\section*{Growth from dichlorosilane limited by HCl desorption}

\textbf{Lecturer.} Let each surface site be free or hold one H or one Cl, with fractions $\theta_*$, $\theta_{\mathrm H}$ and $\theta_{\mathrm{Cl}}$, mixed at random. SiH$_2$Cl$_2$ adsorbs irreversibly at the rate $k_a\theta_*^2$ per site. Its silicon joins the crystal, its two H and two Cl stay on the surface, and the number of sites is fixed. H and Cl leave as HCl alone, at the rate $k_d\theta_{\mathrm H}\theta_{\mathrm{Cl}}$ per site. There is no carrier hydrogen.

\textbf{Student.} Why should the H and Cl coverages be equal?

\textbf{Lecturer.} Adsorption adds two of each and desorption removes one of each, so $\theta_{\mathrm H}-\theta_{\mathrm{Cl}}$ never changes. We start from a clean surface, where it is zero. With $\theta$ for either coverage,
\begin{equation}
\frac{d\theta}{dt}=2k_a(1-2\theta)^2-k_d\theta^2 .
\end{equation}
The right side falls steadily from $2k_a$ at $\theta=0$ to $-k_d/4$ at $\theta=1/2$. It therefore has one zero, and the coverage moves towards it. Taking the positive root of the balance gives $\theta=\sqrt{2k_a/k_d}\,(1-2\theta)$, hence
\begin{equation}
\theta_*=1-2\theta=\frac{1}{1+2\sqrt{2k_a/k_d}},\qquad
G=k_a\theta_*^2=\frac{k_a}{\left(1+2\sqrt{2k_a/k_d}\right)^2},
\end{equation}
where $G$ is the number of silicon atoms added per site and unit time.

\textbf{Student.} Could dimensional analysis have told us that?

\textbf{Lecturer.} Part of it. $G$, $k_a$ and $k_d$ are all inverse times, so $G/k_a$ can depend on $k_a/k_d$ alone. The balance supplies the function. With $r=8k_a/k_d$,
\begin{equation}
\frac{G}{k_a}=\frac{1}{(1+\sqrt r)^2},\qquad
\frac{1}{\sqrt G}=\frac{1}{\sqrt{k_a}}+\frac{1}{\sqrt{k_d/8}} .
\end{equation}
The second form shows that $G$ rises with $k_a$ and with $k_d$, and that it stays below both $k_a$ and $k_d/8$.

\textbf{Student.} Why an eighth? One HCl needs one H and one Cl.

\textbf{Lecturer.} On a full surface each coverage is $1/2$, so HCl leaves at $k_d/4$ per site. Each silicon atom requires two HCl to leave, which gives $k_d/8$.

\textbf{Student.} Then surely the first correction near the adsorption limit is proportional to $k_a/k_d$?

\textbf{Lecturer.} It goes as the square root. Removal is of second order in coverage, so a small coverage scales as $\sqrt{k_a/k_d}$. For small $k_a$ at fixed $k_d$, or large $k_d$ at fixed $k_a$, the binomial series gives
\begin{equation}
G=k_a\left[1-2\sqrt{\frac{8k_a}{k_d}}+3\,\frac{8k_a}{k_d}-\dots\right].
\end{equation}
For large $k_a$ at fixed $k_d$, or small $k_d$ at fixed $k_a$, we expand in $1/\sqrt r$ instead:
\begin{equation}
G=\frac{k_d}{8}\left[1-2\sqrt{\frac{k_d}{8k_a}}+3\,\frac{k_d}{8k_a}-\dots\right].
\end{equation}

\textbf{Student.} So I can take the smaller of $k_a$ and $k_d/8$ and switch at $r=1$?

\textbf{Lecturer.} The two limits cross there, but $G$ is then $k_a/4$, a quarter of either. To come within 10\,\% of the adsorption limit you need $\sqrt r=(1-\varepsilon)^{-1/2}-1$ with $\varepsilon=$ 0.1, which means $k_d/8$ equal to 342 times $k_a$. By the symmetry of the two limits, the desorption limit needs the inverse ratio.

\textbf{Student.} Put in numbers for a beam at 850\,$^\circ$C.

\textbf{Lecturer.} Take a model with assumed $k_a=$ 0.1 s$^{-1}$, independent of temperature, and assumed $k_d=$ 2000 s$^{-1}$ at $T_0$, which is 850\,$^\circ$C. Then $\sqrt r=$ 0.0200, and $G=$ 0.0961 s$^{-1}$ against a ceiling $k_d/8=$ 250 s$^{-1}$. The growth rate is 3.88\,\% below $k_a$; the leading correction gives 4\,\%.

\textbf{Student.} But $r$ itself is just 0.0400\,\%!

\textbf{Lecturer.} The square root makes the difference. H and Cl together occupy 1.96\,\% of the sites, and adsorption feels the free fraction twice.

\textbf{Student.} And if I cool the wafer under the same beam?

\textbf{Lecturer.} Let $k_d$ follow an Arrhenius law with an assumed energy $E=$ 2.6 eV. Setting $k_d(T)=8k_a/r$ gives the temperature for any chosen $r$:
\begin{equation}
\frac1T=\frac1{T_0}+\frac{k_B}{E}\ln\frac{r\,k_d(T_0)}{8k_a}.
\end{equation}
The limits cross at 597\,$^\circ$C. Growth is within 10\,\% of the adsorption limit above 773\,$^\circ$C, and within the same margin of the desorption limit below 471\,$^\circ$C.

The full growth rate $G$ is compared with the smaller of $k_a$ and $k_d/8$ as the wafer temperature varies, with $k_a=$ 0.1 s$^{-1}$, $k_d(T_0)=$ 2000 s$^{-1}$ and $E=$ 2.6 eV held fixed. The two limits meet in a sharp corner, which $G$ rounds off, passing a factor of four below it. Away from the crossing $G$ approaches the desorption limit on the cold side and the adsorption limit on the hot side.

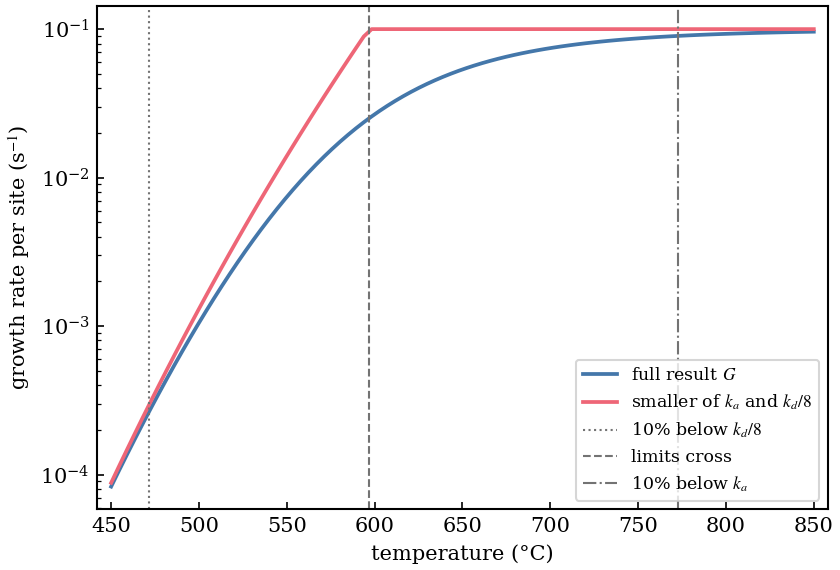

\textbf{Student.} So above the upper temperature an Arrhenius plot gives zero slope?

\textbf{Lecturer.} Differentiate $\ln G$:
\begin{equation}
\frac{\partial\ln G}{\partial\ln k_a}=\frac{1}{1+\sqrt r},\qquad
E_{\mathrm{app}}=-\frac{d\ln G}{d(1/k_BT)}=E\,\frac{\sqrt r}{1+\sqrt r}.
\end{equation}
The apparent energy is $E/2$ at the crossing and still 51.0 meV at 850\,$^\circ$C. At that temperature, doubling the beam multiplies growth by 1.97, while doubling $k_d$ multiplies it by 1.01. The beam sets the rate.